# The universal halo dimer, derived twice

I take two atoms of mass 40 amu each, in different spin states, as a one-channel model of $^{40}$K$_2$ on the side of a magnetic resonance where the s-wave scattering length $a$ is positive. The reduced mass is $\mu$. I write the wave function as $\psi(\mathbf r)=u(r)/(\sqrt{4\pi}\,r)$ with $\int_0^\infty u^2\,dr=1$, and the bound-state energy as $-E_b$ with $E_b=\hbar^2\kappa^2/(2\mu)$, $\kappa>0$.

The interaction is $-C_6/r^6$, with length $\beta=(2\mu C_6/\hbar^2)^{1/4}$:

$$u''+\frac{\beta^4}{r^6}u=\kappa^2u .$$

The short-range forces enter through one number: the phase of the oscillation of $u$ as $r\to0$, which I hold independent of energy. At zero energy I normalise so that $u_0\to1-r/a$ at large $r$; this fixes the sign convention for $a$.

**Result.** For $a\gg\beta$,

$$\psi=\frac{e^{-r/a}}{r\sqrt{2\pi a}},\qquad E_b=\frac{\hbar^2}{2\mu a^2},\qquad \langle r\rangle=\frac a2 ,$$

where $\psi$ holds at $r\gg\beta$. The tail's leading correction to the energy is

$$E_b=\frac{\hbar^2}{2\mu a^2}\left[1+\frac{2\Lambda}{a}+O\!\left(\frac{\beta^2}{a^2}\right)\right],\qquad \Lambda=\frac{\Gamma(1/4)^2}{6\pi}\,\beta .$$

To the same order, $E_b=\hbar^2/[2\mu(a-\Lambda)^2]$. In terms of the mean scattering length $\bar a=2\pi\beta/\Gamma(1/4)^2$, the subtracted length is $\Lambda=\Gamma(1/4)^4\,\bar a/(12\pi^2)$, or 1.459 $\bar a$.

## Route 1: comparing Wronskians in position space

**Energy relation.** Let $u_\kappa$ be the bound solution, scaled so that $u_\kappa/e^{-\kappa r}\to1$ at large $r$. I compare it and $u_0$ with the free functions $v_\kappa=e^{-\kappa r}$ and $v_0=1-r/a$. From the two radial equations,

$$(u_0u_\kappa'-u_\kappa u_0')'=\kappa^2u_0u_\kappa,\qquad (v_0v_\kappa'-v_\kappa v_0')'=\kappa^2v_0v_\kappa .$$

Both Wronskians vanish at infinity. The first also vanishes at $r\to0$, because $u_0$ and $u_\kappa$ share their inner phase. The second equals $1/a-\kappa$ there. I integrate both equations and subtract:

$$\kappa-\frac1a=\kappa^2\int_0^\infty(v_0v_\kappa-u_0u_\kappa)\,dr .$$

At $r\gg\beta$ the tail changes the free functions by terms of relative size $\beta^4/r^4$, so the integral converges over distances of order $\beta$. Its limit for $\kappa,1/a\to0$ is

$$\Lambda=\int_0^\infty(1-f^2)\,dr,$$

where $f$ is the zero-energy solution that tends to 1. The first change with $\kappa$ or $1/a$ carries one more factor of length $\beta$, and therefore

$$\kappa=\frac1a+\Lambda\kappa^2+O(\beta^2\kappa^3).$$

**Halo state.** At leading order $\kappa=1/a$, which gives $E_b=\hbar^2/(2\mu a^2)$. The norm integral of $v_\kappa^2$ is $1/(2\kappa)$, while replacing it by $u_\kappa^2$ changes it by order $\beta$. Hence $u=\sqrt{2/a}\,e^{-r/a}$ outside the tail, which is the stated $\psi$. The same replacement changes $\int r\,v_\kappa^2\,dr=1/(4\kappa^2)$ by order $\beta^2$, so

$$\langle r\rangle=\frac2a\int_0^\infty r\,e^{-2r/a}\,dr=\frac a2 .$$

**The integral for $\Lambda$.** With $s=r/\beta$ and primes now denoting $d/ds$, $f$ obeys $f''=-f/s^6$. The solution with limit 1 is

$$f=\Gamma(5/4)\sqrt{2s}\;J_{1/4}\!\left(\frac1{2s^2}\right).$$

Differentiation and the equation for $f$ give

$$\frac{d}{ds}\left[s^3f'^2-3s^2ff'+\left(s^{-3}+3s\right)f^2\right]=3f^2 .$$

At large $s$, $f=1+O(s^{-4})$, so the bracket is $3s$ plus terms that vanish. At small $s$, the asymptotic form of the Bessel function gives

$$f\to C s^{3/2}\cos y,\qquad f'\to C s^{-3/2}\sin y,\qquad y=\frac1{2s^2}-\frac{3\pi}8,\qquad C^2=\frac{\Gamma(1/4)^2}{2\pi}.$$

The bracket then tends to $C^2(\sin^2y+\cos^2y)=C^2$. Integrating from 0 to a large $S$, I get $\int_0^S f^2ds=S-C^2/3$ up to vanishing terms. Thus

$$\Lambda=\frac{\beta C^2}{3}=\frac{\Gamma(1/4)^2}{6\pi}\beta .$$

**Correction.** The small root of the energy relation is $\kappa=1/a+\Lambda/a^2+O(\beta^2/a^3)$. Squaring it gives the factor $1+2\Lambda/a$ in $E_b$.

## Route 2: a momentum-space source and an explicit inner solution

**Halo state.** On the scale $1/\kappa\gg\beta$, I replace the interaction by a point source of strength $N$:

$$(-\nabla^2+\kappa^2)\psi=4\pi N\,\delta(\mathbf r)\quad\Longrightarrow\quad \tilde\psi(p)=\frac{4\pi N}{p^2+\kappa^2}.$$

The norm condition $\int d^3p\,|\tilde\psi|^2/(2\pi)^3=1$ gives $4\pi N=\sqrt{8\pi\kappa}$. The inverse Fourier transform is

$$\psi=\sqrt{\frac{\kappa}{2\pi}}\,\frac{e^{-\kappa r}}r .$$

Near the source, $r\psi/N=1-\kappa r+\dots$. Equating this with the threshold form $1-r/a$ gives $\kappa=1/a$, and with it the stated $\psi$ and $E_b$.

For the separation I use the Fourier transform of the density,

$$F(Q)=\int|\psi|^2e^{i\mathbf Q\cdot\mathbf r}\,d^3r=\frac{2\kappa}{Q}\arctan\frac{Q}{2\kappa}.$$

Since $\int_0^\infty[1-\sin(Qr)/(Qr)]\,dQ/Q^2=\pi r/4$, averaging over the density and setting $Q=2\kappa t$ yields

$$\langle r\rangle=\frac4\pi\int_0^\infty\frac{1-F(Q)}{Q^2}\,dQ=\frac{2}{\pi\kappa}\int_0^\infty\frac{t-\arctan t}{t^3}\,dt=\frac1{2\kappa}=\frac a2 .$$

The last integral is $\pi/4$, by one integration by parts.

**Inner solution.** For the correction I solve the radial equation at $\kappa r\ll1$ through order $q^2$, with $q=\kappa\beta$. Besides $f$ I need the zero-energy solution that tends to $s$,

$$g=\Gamma(3/4)\sqrt{\frac s2}\;J_{-1/4}\!\left(\frac1{2s^2}\right).$$

The threshold solution is $u_0=f-(\beta/a)g$. The first energy correction requires a solution of $f_1''+f_1/s^6=f$. Direct differentiation confirms

$$f_1=\frac{s^2}{2}f-\frac{s^3}{3}f' .$$

I therefore write

$$u=f-\frac\beta a\,g+q^2(f_1+c\,g)+O(q^3),$$

where $\beta/a$ counts as order $q$. The constant $c$ must restore the inner phase. As $s\to0$,

$$f_1\to-\frac C3s^{3/2}\sin y,\qquad g\to D s^{3/2}\,\frac{\cos y-\sin y}{\sqrt2},\qquad D=\sqrt{\frac2\pi}\,\Gamma(3/4).$$

The $\sin y$ part of $f_1+cg$ must vanish. With $C=2\sqrt{2/\pi}\,\Gamma(5/4)$ and $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$,

$$c=-\frac{\sqrt2\,C}{3D}=-\frac{2\sqrt2\,\Gamma(5/4)}{3\,\Gamma(3/4)}=-\frac{\Gamma(1/4)^2}{6\pi}.$$

**Matching.** For $\beta\ll r\ll1/\kappa$, $f_1\to s^2/2$ without a constant or linear term. The inner solution becomes

$$u\to1-\left(\frac\beta a-cq^2\right)s+\frac{q^2s^2}{2},$$

and the outer one is $e^{-qs}=1-qs+q^2s^2/2+\dots$. The constant and quadratic terms agree. The linear terms require

$$q=\frac\beta a-cq^2,\qquad\text{that is}\qquad \kappa=\frac1a+\frac{\Gamma(1/4)^2}{6\pi}\,\beta\,\kappa^2 ,$$

through order $q^2$. Iterating once gives $\kappa=1/a+\Lambda/a^2$, and so the same correction to $E_b$ as before.

## Numbers for the model

I assume $a=$ 100 nm and $\beta=$ 7 nm. Then:

| Quantity | Value |
|---|---|
| $E_b/h$, leading order | 25.3 kHz |
| $\langle r\rangle$, leading order | 50 nm |
| $\Lambda$ | 4.88 nm |
| Fractional energy correction $2\Lambda/a$ | 0.0976 |
| $E_b/h$ with this correction | 27.7 kHz |

The correction increases the binding energy because $\Lambda$ is positive.

The binding energy approaches its leading-order value only slowly as $a$ grows: at $a=$ 500 nm the correction $2\Lambda/a$ is still 2.0 percent. Plotted against $a$ is the ratio of $E_b$ to $\hbar^2/(2\mu a^2)$, with $\beta=$ 7 nm held fixed, for the two forms of the corrected energy. They separate towards small $a$, where their difference, of the neglected order $\beta^2/a^2$, becomes visible.

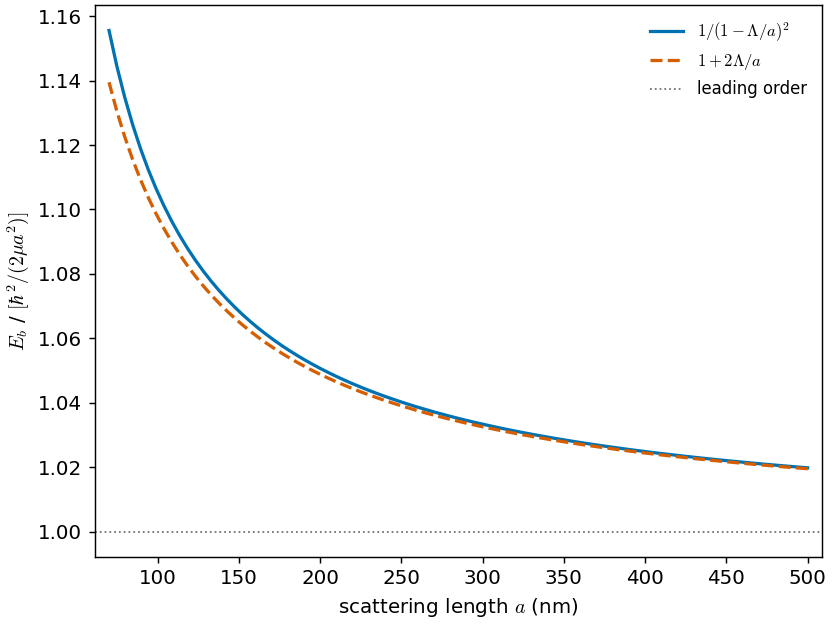

## What each route assumes

Both routes assume one collision channel, s-wave motion, $a>0$ and $\beta/a\ll1$. For the correction, both also assume the $-C_6/r^6$ form down to $r\to0$ with an energy-independent inner phase.

**Route 1** assumes that the bound and threshold solutions share this phase, so that their Wronskian vanishes at the origin. It also uses the decay of the tail to take the low-energy limit inside the comparison integral. It needs no overlap region.

**Route 2** assumes that a point source represents the interaction at leading order. For the correction it assumes an expansion in $\kappa\beta$ and an overlap region $\beta\ll r\ll1/\kappa$ in which the inner and outer solutions describe the same state. It needs no comparison integral.